Dear Ines,

The zinc loadings of your titania clusters after a diethylzinc exposure contain two quantities that you didn't measure directly: the time $t_s$ at which a cluster is coated to its centre, and the effective diffusivity $D_{\mathrm{eff}}$ of the precursor in its pores. Below I extract both, together with the uptake density $q$, and follow each data error to the end. The readings are made up for this exercise and rounded as data are.

\textbf{The data.} Each sample is a batch of porous spheres of rutile TiO$_2$ nanoparticles, all of radius $R=$ 20 $\pm$ 0.5 $\mu$m. The porosity is $\phi=$ 0.60 $\pm$ 0.01, and the internal area per mass of TiO$_2$ is $S=$ 50 $\pm$ 2 m$^2$/g. A fresh batch receives one uninterrupted exposure at 450 K and a diethylzinc partial pressure $p=$ 10 $\pm$ 0.3 Pa. The loading $w$ is the mass of zinc per mass of TiO$_2$:

\begin{center}
\begin{tabular}{lccccc}
exposure $t$ (s) & 1 & 2 & 4 & 6 & 8 \\
loading $w$ (mg/g) & 7.2 & 9.1 & 12.4 & 13.9 & 15.2
\end{tabular}
\end{center}

Each loading has a standard error $\sigma_w=$ 0.3 mg/g. Repeated long exposures give the saturated loading $w_\infty=$ 16.3 $\pm$ 0.2 mg/g. All $\pm$ values are standard errors, independent of one another. Temperature, exposure times, atomic masses and lattice constants are treated as exact.

\textbf{The model.} Let $s$ be the internal area per volume of cluster, pores included, and $q$ the number of diethylzinc molecules that a unit area binds at saturation. Each bound molecule leaves one zinc atom. The premises are these: the packing is uniform; the reaction is irreversible and so fast that a sharp front at radius $r_f$ separates a saturated shell from a bare core; the gas concentration is $c_0=p/(k_BT)$ at the outer surface and zero at the front; and $D_{\mathrm{eff}}$ is constant. It is defined by a flux $-D_{\mathrm{eff}}\,dc/dr$ per total cross-section, with $c$ the number density of precursor in the pore gas. At each front position the profile in the shell is taken as steady.

A steady profile in a sphere satisfies $d(r^2\,dc/dr)/dr=0$. With the two boundary values,
\begin{equation}
c(r)=c_0\,\frac{1/r_f-1/r}{1/r_f-1/R},
\end{equation}
so the number of molecules entering per time is $4\pi D_{\mathrm{eff}}c_0/(1/r_f-1/R)$. The front spends them on fresh surface, which gives
\begin{equation}
-qs\,r_f^2\left(\frac{1}{r_f}-\frac{1}{R}\right)\frac{dr_f}{dt}=D_{\mathrm{eff}}\,c_0 .
\end{equation}
Integrate from $r_f=R$ at $t=0$ and write $x=r_f/R$:
\begin{equation}
\frac{t}{t_s}=1-3x^2+2x^3,\qquad t_s=\frac{qsR^2}{6D_{\mathrm{eff}}c_0}.
\label{front}
\end{equation}
The coated volume fraction is $X=1-x^3$. Hence
\begin{equation}
\frac{t}{t_s}=g(X)=1-3(1-X)^{2/3}+2(1-X).
\label{clock}
\end{equation}
Since the shell is saturated and the core bare, $X=w/w_\infty$. Each reading therefore yields its own estimate $t_i/g(X_i)$ of the saturation time.

\textbf{How a reading error enters.} For the logarithm $u_i=\ln[t_i/g(X_i)]$, with times in seconds, an error $\delta X_i$ gives $\delta u_i=-h_i\,\delta X_i$, where $h=g'/g$. From (\ref{clock}), $g'=2(1-x)/x$, and $g$ factors as $(1-x)^2(1+2x)$. So
\begin{equation}
h=\frac{2}{x(1-x)(1+2x)} .
\label{h}
\end{equation}
This grows without bound at both ends. Near $x=1$ little time has passed and $g$ is small; near $x=0$ the core has so little volume that a large change in time barely changes the loading.

With $\sigma_X=\sigma_w/w_\infty$, the standard error of $u_i$ is $h_i\sigma_X$. The best common value of $\ln t_s$ minimises
\begin{equation}
\chi^2=\sum_i\frac{(u_i-\ln t_s)^2}{h_i^2\sigma_X^2},
\end{equation}
which gives
\begin{equation}
\ln t_s=\frac{1}{B}\sum_i\frac{u_i}{h_i^2},\qquad B=\sum_i\frac{1}{h_i^2}.
\label{mean}
\end{equation}
The weights themselves depend on the data. Their variation multiplies $u_i-\ln t_s$, which is already of first order in the errors, so it drops out of a first-order treatment. The reading errors then contribute a relative standard error $\sigma_X/\sqrt{B}$ to $t_s$.

\textbf{The saturation time.} The steps for the five readings are:

\begin{center}
\begin{tabular}{ccccc}
$t$ (s) & $X$ & $t/g$ (s) & $h\sigma_X$ (\%) & fitted $w$ (mg/g) \\
1 & 0.442 & 12.1 & 9.6 & 7.0 \\
2 & 0.558 & 13.9 & 8.0 & 9.4 \\
4 & 0.761 & 12.4 & 7.0 & 12.3 \\
6 & 0.853 & 13.1 & 7.2 & 14.0 \\
8 & 0.933 & 12.5 & 8.4 & 15.1
\end{tabular}
\end{center}

Equation (\ref{mean}) gives $t_s=$ 12.8 s, with a relative error of 3.5\,\% from the reading errors. The last column returns from $t_s$ to the loadings. For that, (\ref{front}) has to be solved for $x$. Put $x=\frac12-\sin a$; the cubic becomes $\frac12+\frac12\sin 3a$, so that
\begin{equation}
x=\frac12-\sin\left[\frac13\arcsin\left(\frac{2t}{t_s}-1\right)\right],\qquad 0\le t\le t_s,
\end{equation}
and $w=w_\infty(1-x^3)$. At the minimum $\chi^2=$ 1.8. With five readings and one fitted parameter, its first-order expectation from the reading errors is 4, so the scatter is below what those errors lead one to expect.

The loading $w$ is plotted against the exposure time $t$, with your five readings as points and the model as a curve for $t_s=$ 12.8 s and $w_\infty=$ 16.3 mg/g. The readings scatter to both sides of the curve, which rises steeply at first and flattens as it approaches $w_\infty$. It reaches saturation at $t_s$, well after your last reading.

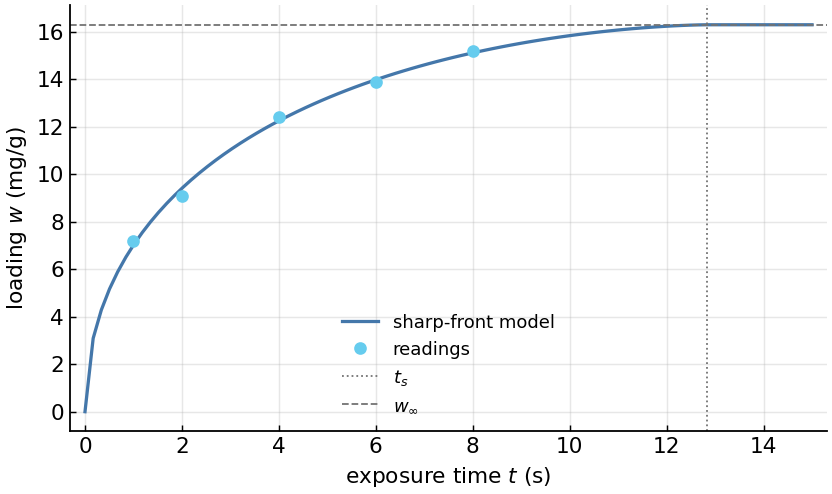

\textbf{The error that doesn't average out.} All five values of $X$ share the divisor $w_\infty$. If $w_\infty$ is too high by a small fraction $\epsilon$, every $X_i$ is too low by $\epsilon X_i$, and (\ref{mean}) shifts by
\begin{equation}
\delta\ln t_s=\kappa\,\epsilon,\qquad \kappa=\frac{1}{B}\sum_i\frac{X_i}{h_i}.
\label{kappa}
\end{equation}
This $\kappa$ is a weighted mean of the products $h_iX_i$, and (\ref{h}) gives
\begin{equation}
hX=2+\frac{2(1-x^2)}{x(1+2x)}>2\qquad(0<x<1).
\end{equation}
Hence $\kappa>2$ for any choice of exposures short of saturation. Your data give $\kappa=$ 3.07. The standard error of $w_\infty$ thus adds 3.8\,\% to the error of $t_s$, more than the five reading errors together. The two combine in quadrature to 5.2\,\%, so
\begin{equation}
t_s=\mbox{12.8}\pm\mbox{0.7}\ \mbox{s}.
\end{equation}

\textbf{The uptake density.} The saturated loading and the area per mass give
\begin{equation}
q=\frac{w_\infty}{m_{\mathrm{Zn}}S},
\end{equation}
with $m_{\mathrm{Zn}}=$ 65.38 amu. The result is $q=$ 3.00 $\pm$ 0.13 nm$^{-2}$. Its relative variance is the sum of those of $w_\infty$ and $S$.

\textbf{The diffusivity.} What (\ref{front}) needs is the product $qs$, the number of molecules bound per volume of cluster. Since $s=\rho(1-\phi)S$, with $\rho$ the density of the solid, the area cancels:
\begin{equation}
qs=\frac{\rho(1-\phi)\,w_\infty}{m_{\mathrm{Zn}}} .
\end{equation}
An error in $S$ therefore affects $q$ but not $D_{\mathrm{eff}}$. For $\rho$ I take the tetragonal rutile cell with two formula units, $a=$ 4.59308 \AA\ and $c=$ 2.95889 \AA\ at 295 K (compiled values, listed by Burdett 1987), and atomic masses of 47.867 amu for Ti and 15.999 amu for O. This yields $\rho=$ 4.25 g/cm$^3$. I treat the density, radius and porosity as unchanged at the exposure temperature. Then $qs=$ 0.255 nm$^{-3}$ and $c_0=$ 1610 $\mu$m$^{-3}$.

These numbers also bound the gas stored in the coated shell, which the front balance leaves out. A unit volume of shell holds at most $c_0$ molecules as gas and $qs$ molecules bound; their ratio is 6.3 parts per million.

Solving (\ref{front}) for the diffusivity,
\begin{equation}
D_{\mathrm{eff}}=\frac{\rho(1-\phi)\,w_\infty R^2}{6\,m_{\mathrm{Zn}}\,c_0\,t_s}.
\label{D}
\end{equation}
The saturated loading enters twice: directly, and through $t_s$. By (\ref{kappa}), an overestimate by $\epsilon$ changes $\ln D_{\mathrm{eff}}$ by $(1-\kappa)\epsilon$. As $\kappa>2$, the inferred diffusivity falls, and by a larger fraction than $\epsilon$. Adding the two effects as if they were independent would give the wrong error, because they partly cancel. With $\sigma_\infty$ the standard error of $w_\infty$, the full budget is
\begin{equation}
\left(\frac{\sigma_D}{D_{\mathrm{eff}}}\right)^2=\frac{\sigma_X^2}{B}+(\kappa-1)^2\frac{\sigma_\infty^2}{w_\infty^2}+\frac{4\sigma_R^2}{R^2}+\frac{\sigma_\phi^2}{(1-\phi)^2}+\frac{\sigma_p^2}{p^2}.
\end{equation}
In the order of the terms, the relative errors are 3.5, 2.5, 5.0, 2.5 and 3.0\,\%. Together they give
\begin{equation}
D_{\mathrm{eff}}=\mbox{0.82}\pm\mbox{0.06}\ \mbox{mm}^2/\mbox{s}.
\end{equation}
The radius makes the largest contribution, so removing its error would improve $D_{\mathrm{eff}}$ more than removing any other single error.

\textbf{Where to place further readings.} The factor $h$ is smallest where $x(1-x)(1+2x)$ is largest. Setting the derivative to zero gives $1+2x-6x^2=0$, hence
\begin{equation}
x=\frac{1+\sqrt7}{6},\qquad X=1-x^3=\mbox{0.776} .
\end{equation}
With the fitted $t_s$ this corresponds to an exposure of 4.4 s. Five readings there, in place of the present five, would have given a reading part of 3.1 instead of 3.5\,\% in the error of $t_s$.

\textbf{A test without a fit.} The same data suggest a check of the diffusion premise. Prepare spheres of radius $2R$ with the same packing and expose them under the same conditions. Since $t_s\propto R^2$, the loading after 8 s must equal that of the present spheres after 2 s, for which you have 9.1 mg/g. If instead the gas had concentration $c_0$ throughout the cluster, every grain would have the same history whatever the radius, and the loading would equal your present 8 s value, 15.2 mg/g. The two predictions differ by 14 times the standard error of a difference between two readings, so one new batch can tell them apart.

Yours,

Tomas